## Slater–Condon coefficients and shell sum rules: the $d^2$ configuration

### Model and conventions

We model the free V³⁺ ion as two electrons in a $3d$ shell outside the frozen closed shells $1s^22s^22p^63s^23p^6$. The Hamiltonian is nonrelativistic and independent of spin, there is no external field, and the states are restricted to this one configuration. The orbitals are orthonormal and have the form $r^{-1}P_{nl}(r)Y_{lm}(\hat{\mathbf r})$, with one real radial function per shell and $\int_0^\infty P_{nl}^2\,dr=1$. The spherical harmonics carry the Condon–Shortley phase.

Put $\kappa=e^2/4\pi\varepsilon_0$ and $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$. By the addition theorem, the repulsion of two electrons is

$$
V=\frac{\kappa}{|\mathbf r_1-\mathbf r_2|}=\kappa\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\sum_{q=-k}^{k}C^k_q(\hat{\mathbf r}_1)\,C^k_q(\hat{\mathbf r}_2)^*, \tag{1}
$$

where $r_<$ and $r_>$ are the smaller and the larger radius. Each electron thus contributes an angular integral $\langle lm|C^k_q|l'm'\rangle$, which vanishes unless $q=m-m'$. Its value for that $q$ is the **Slater–Condon coefficient** $c^k(lm,l'm')$. Gaunt's formula for the integral of three harmonics, together with $Y_{lm}^*=(-1)^mY_{l,-m}$, gives

$$
c^k(lm,l'm')=(-1)^m\sqrt{(2l+1)(2l'+1)}
\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}
\begin{pmatrix}l&k&l'\\-m&m-m'&m'\end{pmatrix}. \tag{2}
$$

The coefficients are real. The first $3j$ symbol vanishes unless $|l-l'|\le k\le l+l'$ and $l+k+l'$ is even, so within a $d$ shell $k=0,2,4$. For this shell we abbreviate $c^k(2m,2m')$ to $c^k(m,m')$. The relation $C^{k*}_q=(-1)^qC^k_{-q}$ and the symmetry of the $3j$ symbol under reversal of all projections give

$$
c^k(m',m)=(-1)^{m-m'}c^k(m,m'),\qquad c^k(-m,-m')=c^k(m,m'). \tag{3}
$$

Between products of $d$ orbitals, with electron 1 written first, Eq. (1) becomes

$$
\langle m_1m_2|V|m_3m_4\rangle=\delta_{m_1+m_2,\,m_3+m_4}\sum_{k=0,2,4}c^k(m_1,m_3)\,c^k(m_4,m_2)\,F^k. \tag{4}
$$

With $P=P_{3d}$, the Slater integrals are

$$
F^k=\kappa\int_0^\infty\!\!\int_0^\infty P^2(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,P^2(r_2)\,dr_1\,dr_2. \tag{5}
$$

The superscript on $c^k$ and $F^k$ is a label. We also use $F_2=F^2/49$ and $F_4=F^4/441$.

### The coefficients of the five $d$ orbitals

Order the rows $m$ and the columns $m'$ as $2,1,0,-1,-2$. Equation (2) makes $c^0$ the unit matrix and gives

$$
c^2=\frac17\begin{pmatrix}
-2&\sqrt6&-2&0&0\\
-\sqrt6&1&1&-\sqrt6&0\\
-2&-1&2&-1&-2\\
0&-\sqrt6&1&1&-\sqrt6\\
0&0&-2&\sqrt6&-2
\end{pmatrix},
$$

$$
c^4=\frac1{21}\begin{pmatrix}
1&-\sqrt5&\sqrt{15}&-\sqrt{35}&\sqrt{70}\\
\sqrt5&-4&\sqrt{30}&-\sqrt{40}&\sqrt{35}\\
\sqrt{15}&-\sqrt{30}&6&-\sqrt{30}&\sqrt{15}\\
\sqrt{35}&-\sqrt{40}&\sqrt{30}&-4&\sqrt5\\
\sqrt{70}&-\sqrt{35}&\sqrt{15}&-\sqrt5&1
\end{pmatrix}.
$$

Both matrices have zero trace: $-2+1+2+1-2=0$ and $1-4+6-4+1=0$. In each matrix, moreover, all rows have the same sum of squares. By Eq. (3) it suffices to add three rows:

| $m$ | squares in $7c^2$ | squares in $21c^4$ |
|---|---|---|
| 2 | $4+6+4=14$ | $1+5+15+35+70=126$ |
| 1 | $6+1+1+6=14$ | $5+16+30+40+35=126$ |
| 0 | $4+1+4+1+4=14$ | $15+30+36+30+15=126$ |

Since $14/49=126/441=2/7$,

$$
\sum_m c^k(m,m)=0,\qquad \sum_{m'}\big[c^k(m,m')\big]^2=\frac27\qquad(k=2,4). \tag{6}
$$

These two sums govern the direct integral $J(m,m')=\langle mm'|V|mm'\rangle$ and the exchange integral $K(m,m')=\langle mm'|V|m'm\rangle$. From Eq. (4),

$$
J(m,m')=\sum_kc^k(m,m)\,c^k(m',m')\,F^k,\qquad K(m,m')=\sum_k\big[c^k(m,m')\big]^2F^k. \tag{7}
$$

Summing over the partner orbital with Eq. (6) removes the dependence on $m$:

$$
\sum_{m'}J(m,m')=5F^0,\qquad \sum_{m'}K(m,m')=F^0+\tfrac27\,(F^2+F^4). \tag{8}
$$

### The terms of $d^2$ from five states

The 25 orbital products contain each total angular momentum $L=0,1,2,3,4$ once. Since $V$ commutes with $\mathbf L$, each $L$ has a single energy, and the five products with $M_L=0$ contain one state of each $L$. The whole problem therefore reduces to the basis

$$
|m)=(-1)^m\,|m,-m\rangle,\qquad m=2,1,0,-1,-2.
$$

Equations (3) and (4) give

$$
(m|V|m')=(-1)^{m+m'}\sum_kc^k(m,m')\,c^k(-m',-m)\,F^k=K(m,m'). \tag{9}
$$

The term energies are thus the eigenvalues of the $5\times5$ matrix of exchange integrals.

The eigenvectors follow from $\mathbf L^2=12+2l_{1z}l_{2z}+l_{1+}l_{2-}+l_{1-}l_{2+}$, with $\hbar=1$. In the basis $|m)$ this operator has diagonal elements $12-2m^2$ and elements $-[6-m(m+1)]$ between $m$ and $m+1$:

$$
\mathbf L^2=\begin{pmatrix}
4&-4&0&0&0\\
-4&10&-6&0&0\\
0&-6&12&-6&0\\
0&0&-6&10&-4\\
0&0&0&-4&4
\end{pmatrix}.
$$

Its eigenvalues $L(L+1)$ are distinct, so its eigenvectors, listed below, also diagonalise $K$, whatever the values of the $F^k$. Interchanging the electrons sends $|m)$ to $|{-m})$. By the Pauli principle, even vectors then belong to spin singlets and odd vectors to triplets. To obtain an energy, multiply the vector by the first row of $K$,

$$
F^0\,(1,0,0,0,0)+F_2\,(4,6,4,0,0)+F_4\,(1,5,15,35,70),
$$

and divide by the vector's first component.

| Term | Unnormalised vector | Number of states | Energy |
|---|---|---|---|
| $^1S$ | $(1,1,1,1,1)$ | 1 | $F^0+14F_2+126F_4$ |
| $^3P$ | $(2,1,0,-1,-2)$ | 9 | $F^0+7F_2-84F_4$ |
| $^1D$ | $(2,-1,-2,-1,2)$ | 5 | $F^0-3F_2+36F_4$ |
| $^3F$ | $(1,-2,0,2,-1)$ | 21 | $F^0-8F_2-9F_4$ |
| $^1G$ | $(1,-4,6,-4,1)$ | 9 | $F^0+4F_2+F_4$ |

The first line restates the exchange sum in Eq. (8). A matrix has the uniform vector as an eigenvector precisely when its row sums are equal, and the eigenvalue is the common sum. Here the uniform vector is the rotationally invariant state, and $E(^1S)=F^0+\tfrac27(F^2+F^4)$.

The kernel of Eq. (5) is positive and decreases with $k$ for $r_1\ne r_2$. Hence $0<F^4<F^2$, or $0<F_4<F_2/9$, which makes $^3F$ the lowest term for any radial function. The difference $E(^3P)-E(^1D)=10F_2-120F_4$ is positive when $F^4/F^2<3/4$.

The sums (8) also fix the mean energy without any diagonalisation. A determinant of two spin orbitals has the diagonal element $J-K$ for equal spin projections and $J$ for opposite ones. Sum this over the nine partners of a given spin orbital. The orbital itself may be included as a tenth, because $J(m,m)=K(m,m)$, and the result is

$$
U=\sum_{m'}\big[2J(m,m')-K(m,m')\big]=9F^0-\tfrac27\,(F^2+F^4).
$$

The trace of $V$ over the 45 determinants is $10U/2$, each pair being counted once. The mean is therefore

$$
\bar E=\frac U9=F^0-\frac2{63}\,(F^2+F^4). \tag{10}
$$

Weighting the five term energies by their numbers of states gives $F^0-\tfrac{14}{9}F_2-14F_4$, which is the same expression.

### The sum rules for arbitrary shells

The addition theorem at coincident directions reads $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$. Multiply it by $C^k_0$ and integrate over angles, using $\int C^k_0\,d\Omega=4\pi\delta_{k0}$. This gives the first sum rule,

$$
\boxed{\;\sum_mc^k(lm,lm)=(2l+1)\,\delta_{k0}\;} \tag{11}
$$

For the second we use the orthogonality of the $3j$ symbols. When $l,k,l'$ satisfy the triangle condition,

$$
\sum_{q,m'}\begin{pmatrix}l''&k&l'\\-m''&q&m'\end{pmatrix}\begin{pmatrix}l&k&l'\\-m&q&m'\end{pmatrix}=\frac{\delta_{ll''}\,\delta_{mm''}}{2l+1}.
$$

Combined with Eq. (2), this yields

$$
\sum_{q,m'}\langle l''m''|C^k_q|l'm'\rangle\,\langle lm|C^k_q|l'm'\rangle^*=\delta_{ll''}\,\delta_{mm''}\,(2l'+1)\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2. \tag{12}
$$

If the triangle condition fails, both sides vanish. For $l''=l$ and $m''=m$, each $m'$ selects $q=m-m'$, and we obtain the second sum rule,

$$
\boxed{\;\sum_{m'}\big[c^k(lm,l'm')\big]^2=(2l'+1)\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2\;} \tag{13}
$$

For $l=l'=2$ the squared $3j$ symbol equals $1/5$, $2/35$ and $2/35$ at $k=0$, 2 and 4. The right side is then $1$, $2/7$ and $2/7$. Equations (11) and (13) thus reproduce the sums (6) found entry by entry.

### The field of a closed shell

Let a closed shell have orbitals $\phi_{m'}=r^{-1}Q(r)Y_{l'm'}$, each occupied with both spins, and define

$$
v_k[f](r)=\kappa\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,f(r')\,dr'.
$$

Each density $|\phi_{m'}|^2$ is axially symmetric and so selects $q=0$ in Eq. (1). By Eq. (11), the Coulomb potential energy of an electron in the field of the shell is

$$
V_{\rm H}(\mathbf r)=2\sum_kv_k[Q^2](r)\,C^k_0(\hat{\mathbf r})\sum_{m'}c^k(l'm',l'm')=2(2l'+1)\,v_0[Q^2](r),
$$

which is independent of direction.

The exchange operator involves the $2l'+1$ orbitals whose spin matches that of the orbital $\psi$ on which it acts:

$$
(X\psi)(\mathbf r)=\sum_{m'}\phi_{m'}(\mathbf r)\int\frac{\kappa\,\phi_{m'}^*(\mathbf r')\,\psi(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.
$$

Take $\psi=r^{-1}u(r)Y_{lm}$, insert Eq. (1) and project on $Y_{l''m''}$. The angular factor is the left side of Eq. (12), so

$$
X\psi=\frac{Q(r)}{r}\,Y_{lm}\,(2l'+1)\sum_k\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2v_k[Qu](r). \tag{14}
$$

The operator preserves $l$ and $m$, and its radial action is independent of $m$. It therefore commutes with rotations. In this sense the exchange field is spherical, although it is nonlocal in $r$ and depends on $l$.

Within the $3d$ shell, $V_{\rm H}-X$ is consequently a multiple of the unit matrix. With $D=\int P^2v_0[Q^2]\,dr$ and $G^k=\int PQ\,v_k[PQ]\,dr$, evaluated for the closed shell in question, the multiples for an $s$ and a $p$ shell are

$$
\Delta_s=2D-\tfrac15G^2,\qquad \Delta_p=6D-\tfrac25G^1-\tfrac9{35}G^3.
$$

The kinetic energy and the nuclear attraction are also independent of $m$. The core thus adds one constant to all 45 states, and the term separations of the V³⁺ model are fixed by $F^2$ and $F^4$. The argument holds for any number of closed shells. Under the same premises the term formulas therefore apply to the $3d^24s^2$ configuration of a free titanium atom, such as one in a sputtering plasma, with that atom's own $F^k$.

### Numbers for a nodeless radial function

Take

$$
P(r)=\sqrt{\frac{(2\zeta/a_0)^7}{6!}}\;r^3e^{-\zeta r/a_0},
$$

where $a_0$ is the Bohr radius and the exponent has the assumed value $\zeta$ = 2.5. The energies that follow belong to this model function. In Eq. (5), put $r_<=t\,r_>$, double the result to cover both orderings of the radii, and integrate over $r_>$. With the Hartree energy $E_h=\kappa/a_0$,

$$
F^k=4\zeta E_h\binom{12}{6}\int_0^1\frac{t^{6+k}\,dt}{(1+t)^{13}}
=\zeta E_h\,\frac{(6+k)!\,(5-k)!}{2^{10}\,(6!)^2}\sum_{j=7+k}^{12}\binom{12}{j}. \tag{15}
$$

The last step uses $w=t/(1+t)$, which turns the integral into $\int_0^{1/2}w^{6+k}(1-w)^{5-k}\,dw$, followed by repeated integration by parts. The values are $F^0$ = 17.561 eV, $F^2$ = 9.270 eV and $F^4$ = 6.045 eV. The ratio $F^4/F^2=15/23$ is independent of $\zeta$ and less than $3/4$, so $^1D$ lies below $^3P$.

The separation $E-E(^3F)$ of each excited term from the lowest one, in units of $F^2$, depends only on $F^4/F^2$ and is plotted over the allowed range of this ratio, from 0 to 1. Only $^3P$ descends as the ratio grows, passing first below $^1G$ and then, at $3/4$, below $^1D$, while $^1S$ stays highest throughout. The vertical line marks the nodeless model function, whose ratio 0.652 lies between the two crossings.

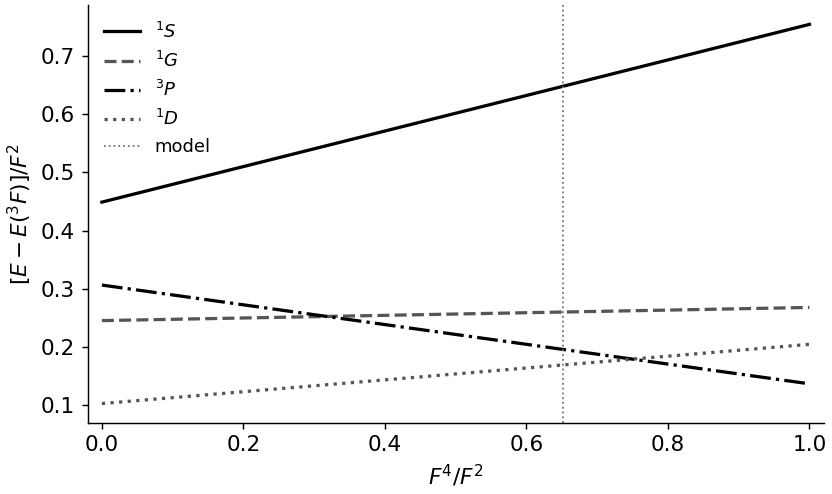

Equation (7) gives the following integrals, in eV.

| | $m'=2$ | $1$ | $0$ | $-1$ | $-2$ | Sum |
|---|---|---|---|---|---|---|
| $J(2,m')$ | 18.331 | 17.128 | 16.886 | 17.128 | 18.331 | 87.804 |
| $J(1,m')$ | 17.128 | 17.969 | 17.610 | 17.969 | 17.128 | 87.804 |
| $J(0,m')$ | 16.886 | 17.610 | 18.811 | 17.610 | 16.886 | 87.804 |
| $K(2,m')$ | 18.331 | 1.204 | 0.962 | 0.480 | 0.960 | 21.937 |
| $K(1,m')$ | 1.204 | 17.969 | 0.600 | 1.683 | 0.480 | 21.937 |
| $K(0,m')$ | 0.962 | 0.600 | 18.811 | 0.600 | 0.962 | 21.937 |

The individual entries depend on $m$, while the sums take the values required by Eqs. (11) and (13): $5F^0$ = 87.804 eV and $F^0+\tfrac27(F^2+F^4)$ = 21.937 eV. The term energies, without the constant from the core and the one-electron operators, are as follows.

| Term | Energy (eV) | Separation from $^3F$ | Separation (eV) |
|---|---|---|---|
| $^3F$ | 15.924 | 0 | 0 |
| $^1D$ | 17.487 | $5F_2+45F_4$ | 1.563 |
| $^3P$ | 17.733 | $15F_2-75F_4$ | 1.810 |
| $^1G$ | 18.331 | $12F_2+10F_4$ | 2.407 |
| $^1S$ | 21.937 | $22F_2+135F_4$ | 6.013 |

The $^1S$ energy equals the common row sum of $K$. The mean of the five energies, weighted by their numbers of states, is 17.075 eV, equal to the value 17.075 eV that the sum rules give through Eq. (10).